# Reading a string calculation backwards: node speed and turning angle in a silicon undercut

Fluorine atoms etch silicon beneath a mask. A string calculation follows the cross-section of the cavity as a chain of straight segments joined at nodes, and advances the chain by moving the nodes. From three columns of its output we shall infer the etch rate, the angle between neighbouring segments and the rule by which the nodes were moved. At each **Predict**, settle on an answer before reading on.

## 1. Premises

- The mask opening is a long slit, so the problem is two-dimensional. The mask is not consumed.
- The etch is assumed isotropic and uniform: every element of the silicon surface advances along its normal at the same constant speed $R$. This speed is a parameter of the model, and the value inferred below belongs to the model.
- The unit normal $\mathbf n$ of a segment points from the cavity into the silicon.
- The turning angle $q$ at a node is the angle between the normals of the two segments that meet there, with $0<q<\pi$. Angles in formulas are in radians.

## 2. How fast must a node move?

> **Predict.** Two adjoining segments are both to advance at normal speed $R$. Must their common node move more slowly than $R$, at $R$, or faster?

A segment lies on a line $\mathbf n\cdot\mathbf x=p$. It keeps its direction and advances at speed $R$ when $\mathbf n$ is constant and $dp/dt=R$. Each of its ends must then have a velocity $\mathbf v$ with $\mathbf n\cdot\mathbf v=R$. A node belongs to two segments and has two such conditions to meet:

$$\mathbf n_1\cdot\mathbf v=R,\qquad \mathbf n_2\cdot\mathbf v=R .$$

Let $\mathbf b$ be the unit vector that bisects the two normals, and $\mathbf e$ a unit vector perpendicular to it, oriented so that

$$\mathbf n_{1}=\cos\frac q2\,\mathbf b-\sin\frac q2\,\mathbf e,\qquad \mathbf n_{2}=\cos\frac q2\,\mathbf b+\sin\frac q2\,\mathbf e .$$

With $\mathbf v=v_b\mathbf b+v_e\mathbf e$, the conditions read

$$v_b\cos\frac q2-v_e\sin\frac q2=R,\qquad v_b\cos\frac q2+v_e\sin\frac q2=R .$$

The determinant of this system is $\sin q$, which is nonzero for $0<q<\pi$, so the solution is unique. Subtracting the equations gives $v_e=0$, and adding them gives $v_b$:

$$\mathbf v=\frac{R}{\cos(q/2)}\,\mathbf b . \tag{1}$$

Both segments keep the normal speed $R$ at their common node if and only if the node moves along the bisector at $R/\cos(q/2)$. That is faster than $R$. Call this the **corrected rule**.

## 3. The price of moving the node at R

Under the **plain rule** the node moves along the bisector at speed $R$.

> **Predict.** The segments now fall behind. If a small turning angle is halved, does the fractional lag fall by a factor of about two or about four?

Projecting $\mathbf v=R\mathbf b$ on either normal gives $R\cos(q/2)$. If the turning angle is the same at both ends of a segment, both ends have this normal speed and the segment stays parallel to itself. It lags by the fraction

$$L=\frac{R-R\cos(q/2)}{R}=1-\cos\frac q2=\frac{q^2}{8}-\frac{q^4}{384}+\dots \tag{2}$$

By Taylor's theorem, $L$ lies between $q^2/8-q^4/384$ and $q^2/8$. The leading term is quadratic, so halving a small angle divides the lag by about four.

## 4. The forward model

Let $O$ be the centre of the slit, in the plane of the mask's underside. The string starts as half of a regular polygon centred on $O$ and wider than the slit. It has $N$ equal segments, and its two end nodes touch the mask. At each end node the missing neighbour is taken to be the mirror image of the last segment in the mask plane.

The string and its image form a regular polygon of $2N$ sides. Every node therefore has the turning angle

$$q=\frac{\pi}{N},$$

and every bisector points radially away from $O$. When all nodes move at one speed $v$, the polygon grows without changing shape, and $q$ stays constant. The node velocities are then constant too, so the size of the time step does not affect the positions.

Three lengths are recorded:

- The **lateral reach** $u$ is the distance from $O$ to an end node. It exceeds the undercut by half the slit width and grows at the rate $v$.
- The **clearance** $h$ is the shortest distance from $O$ to the string, attained at the midpoint of a segment. Its rate of growth $w$ is the normal speed of the segments.
- The **blanket depth** $d$ comes from a companion run with a flat front. There all normals are parallel, both rules move the nodes at $R$, and $d$ grows at the rate $R$.

A segment subtends the angle $q$ at $O$. The right triangle formed by $O$, a node and the adjacent midpoint gives $h=u\cos(q/2)$, and hence

$$w=v\cos\frac q2 . \tag{3}$$

> **Predict.** Which two of the three lengths grow at the same rate under each rule?

| Rule | Rate of $d$ | Rate of $u$ | Rate of $h$ |
|---|---|---|---|
| plain | $R$ | $R$ | $R\cos(q/2)$ |
| corrected | $R$ | $R/\cos(q/2)$ | $R$ |

The blanket depth keeps pace with the reach under the plain rule and with the clearance under the corrected rule. The ratio $w/v$ gives the angle under either.

## 5. The data

The following readings were made for this exercise and are rounded to a step $\Delta$ of 0.1 nm. The times are taken as free of error. The zero of each length column is treated as unknown, so the inference rests on the slopes.

| $t$ (s) | $d$ (nm) | $u$ (nm) | $h$ (nm) |
|---|---|---|---|
| 100 | 412.3 | 452.5 | 450.8 |
| 200 | 824.7 | 864.8 | 861.5 |
| 300 | 1237.0 | 1277.2 | 1272.3 |
| 400 | 1649.3 | 1689.5 | 1683.1 |
| 500 | 2061.7 | 2101.8 | 2093.8 |

> **Predict.** Subtract the first row from the last. Which rule do the differences suggest? Use $L\approx q^2/8$ to estimate the turning angle.

## 6. The inversion

For readings $y_i$ at times $t_i$ with mean $\bar t$, the least-squares slope with a free intercept is

$$m=\sum_i c_i y_i,\qquad c_i=\frac{t_i-\bar t}{\sum_j (t_j-\bar t)^2}.$$

The five times have a common spacing $\tau$ of 100 s. The weights are therefore $(-2,-1,0,1,2)/(10\tau)$, and

$$m=\frac{2(y_5-y_1)+(y_4-y_2)}{10\,\tau}. \tag{4}$$

The weights sum to zero, so the unknown zero of a column drops out. Equation (4) gives:

- from the blanket depth, $R$ = 4.1234 nm/s;
- from the reach, $v$ = 4.1233 nm/s;
- from the clearance, $w$ = 4.1076 nm/s.

Solving (3) for the angle gives

$$q=2\arccos\frac wv,\qquad N=\frac{\pi}{q}. \tag{5}$$

The result is a turning angle of 10.00° and $N$ = 17.99. To decide whether this fixes an integer, and whether $v$ and $R$ agree, we need the errors.

## 7. How the errors carry through

### From readings to slopes

Each reading has a rounding error $\varepsilon_i$ with $|\varepsilon_i|\le\Delta/2$. Equation (4) is linear, so the error of a slope is $\sum_i c_i\varepsilon_i$. By the triangle inequality its magnitude is at most

$$B=\frac{\Delta}{2}\sum_i|c_i|=\frac{3\Delta}{10\,\tau}. \tag{6}$$

For a statistical estimate, add the premise that all fifteen errors are independent and uniformly distributed over their range. Each then has the variance $\Delta^{-1}\int_{-\Delta/2}^{\Delta/2}\varepsilon^2\,d\varepsilon=\Delta^2/12$. Since $\sum_i c_i^2=1/(10\tau^2)$, each slope has the standard deviation

$$\sigma=\frac{\Delta}{\tau\sqrt{120}}. \tag{7}$$

Here $B$ is 3.0 × 10⁻⁴ nm/s and $\sigma$ is 9.1 × 10⁻⁵ nm/s.

### From slopes to the rule

Two slopes whose true values are equal can differ by at most $2B$, which is 6.0 × 10⁻⁴ nm/s. The plain rule requires $v=R$, and the fitted values differ by 1 × 10⁻⁴ nm/s, within that bound. The corrected rule requires $w=R$, but $R-w$ is 0.0158 nm/s, or 26 times the bound. The data exclude the corrected rule and are consistent with the plain one.

### From slopes to the angle

> **Predict.** The relative standard deviation of $v$ is 2.2 × 10⁻⁵. Is that of $q$ about the same, or much larger?

Take the logarithmic differential of $\cos(q/2)=w/v$:

$$-\frac12\tan\frac q2\,dq=\frac{dw}{w}-\frac{dv}{v}.$$

Rearranging gives

$$\frac{dq}{q}=G\left(\frac{dv}{v}-\frac{dw}{w}\right),\qquad G=\frac{2}{q\tan(q/2)}, \tag{8}$$

where $G$ approaches $4/q^2$ at small angles. For these data the amplification $G$ is 131. The angle is encoded in the small difference between two nearly equal speeds, so its relative error is much larger than theirs. An error of scale common to both columns, such as a wrong unit of length, cancels in the bracket of (8).

The errors of $v$ and $w$ are independent by premise, so to first order their variances add:

$$\frac{\sigma_q}{q}=\frac{\sigma_N}{N}=G\,\sigma\sqrt{\frac1{v^2}+\frac1{w^2}}. \tag{9}$$

The first equality follows from $N=\pi/q$. The relative standard deviation is 0.41 %, which makes $\sigma_q$ equal to 0.041° and $\sigma_N$ equal to 0.074.

A bound that needs neither independence nor linearisation follows from (5). The arccosine is a decreasing function, so

$$2\arccos\frac{w+B}{v-B}\le q\le 2\arccos\frac{w-B}{v+B}. \tag{10}$$

This confines the angle to between 9.81° and 10.19°, and $N$ to between 17.66 and 18.35. That interval contains a single integer. **The string has 18 segments with turns of 10°, and its nodes follow the plain rule.**

As a check, take this $N$, the plain rule and the fitted $R$, and pass each predicted line through the mean of its column. The largest of the fifteen residuals is 0.042 nm, less than half the rounding step.

> **Predict.** Would a rounding step of 1 nm still determine both the rule and the number of segments?

Keep the same slopes and put the coarser step into (6). The bound $2B$ grows to 0.0060 nm/s, still less than $R-w$, so the corrected rule remains excluded. Equation (10), however, now allows $N$ between 15.3 and 22.9. This interval contains several integers, so the bound no longer fixes the number of segments.

Compared with the integers 17, 18 and 19, the two limits on $N$ from (10) show how coarse the readings may be; they are plotted against the rounding step $\Delta$ with the fitted slopes and $\tau$ held fixed. At the step of the data, 0.1 nm, they enclose only $N$ = 18. The interval widens as the step grows, and it admits a second integer once the upper limit reaches 19, at a step of about 0.27 nm.

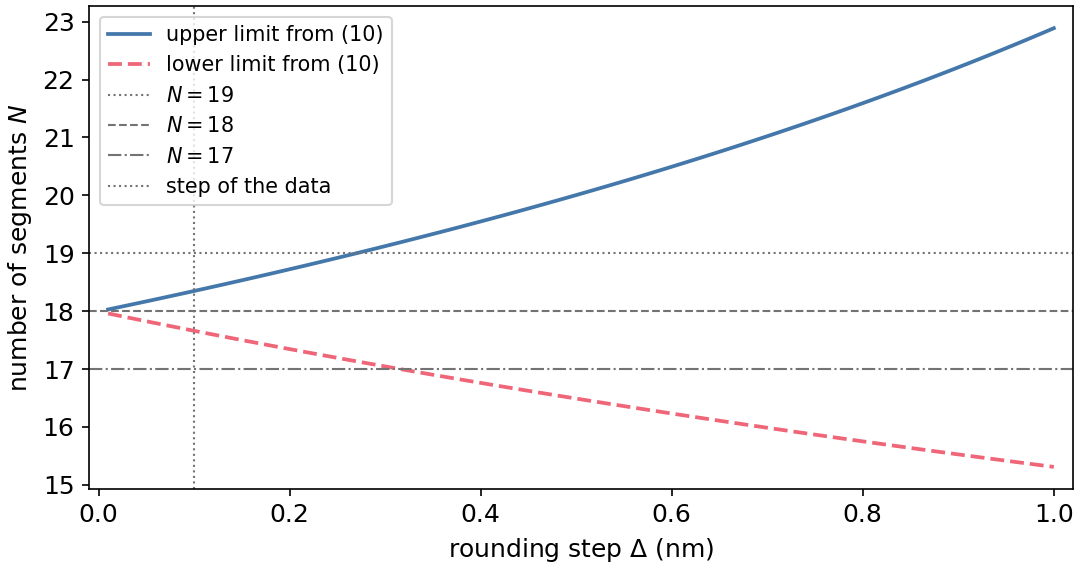

## 8. What the inferred error does to the cavity

At the inferred angle, equation (2) gives a lag of 0.3805 %, against 0.3808 % from $q^2/8$. Over a time $t$ each segment falls behind by $LRt$, which is 7.85 nm after 500 s. The corrected rule removes this lag by multiplying the node speed by 1.00382.

To hold the lag fraction at or below a tolerance $L_*$ with the plain rule, equation (2) requires

$$N\ge\frac{\pi}{2\arccos(1-L_*)} .$$

A tolerance of 0.001 thus takes at least 36 segments.

> **Predict.** Does the corrected rule make the area of the polygon equal to that of the smooth cavity?

All normals of a semicircle are radial. Under the assumed etch law, a semicircular cavity of radius $r_0$ therefore stays semicircular, with radius $r=r_0+Rt$ and area $A_0=\pi r^2/2$. The half polygon consists of $N$ triangles with apex $O$ and has the area

$$A=\frac N2\,u^2\sin q=N h^2\tan\frac q2 .$$

Nodes that start on the semicircle and follow the plain rule stay on it. Then $u=r$, the segments are chords, and

$$\frac{A}{A_0}=\frac{\sin q}{q}=1-\frac{q^2}{6}+\dots$$

Segments that start tangent to the semicircle stay tangent under the corrected rule. Then $h=r$, the nodes lie outside the semicircle, and

$$\frac{A}{A_0}=\frac{\tan(q/2)}{q/2}=1+\frac{q^2}{12}+\dots$$

At the inferred angle the first polygon is too small by 0.507 % and the second too large by 0.255 %. The corrected rule gives each segment the normal speed $R$, while the area keeps an error of order $q^2$ under either rule.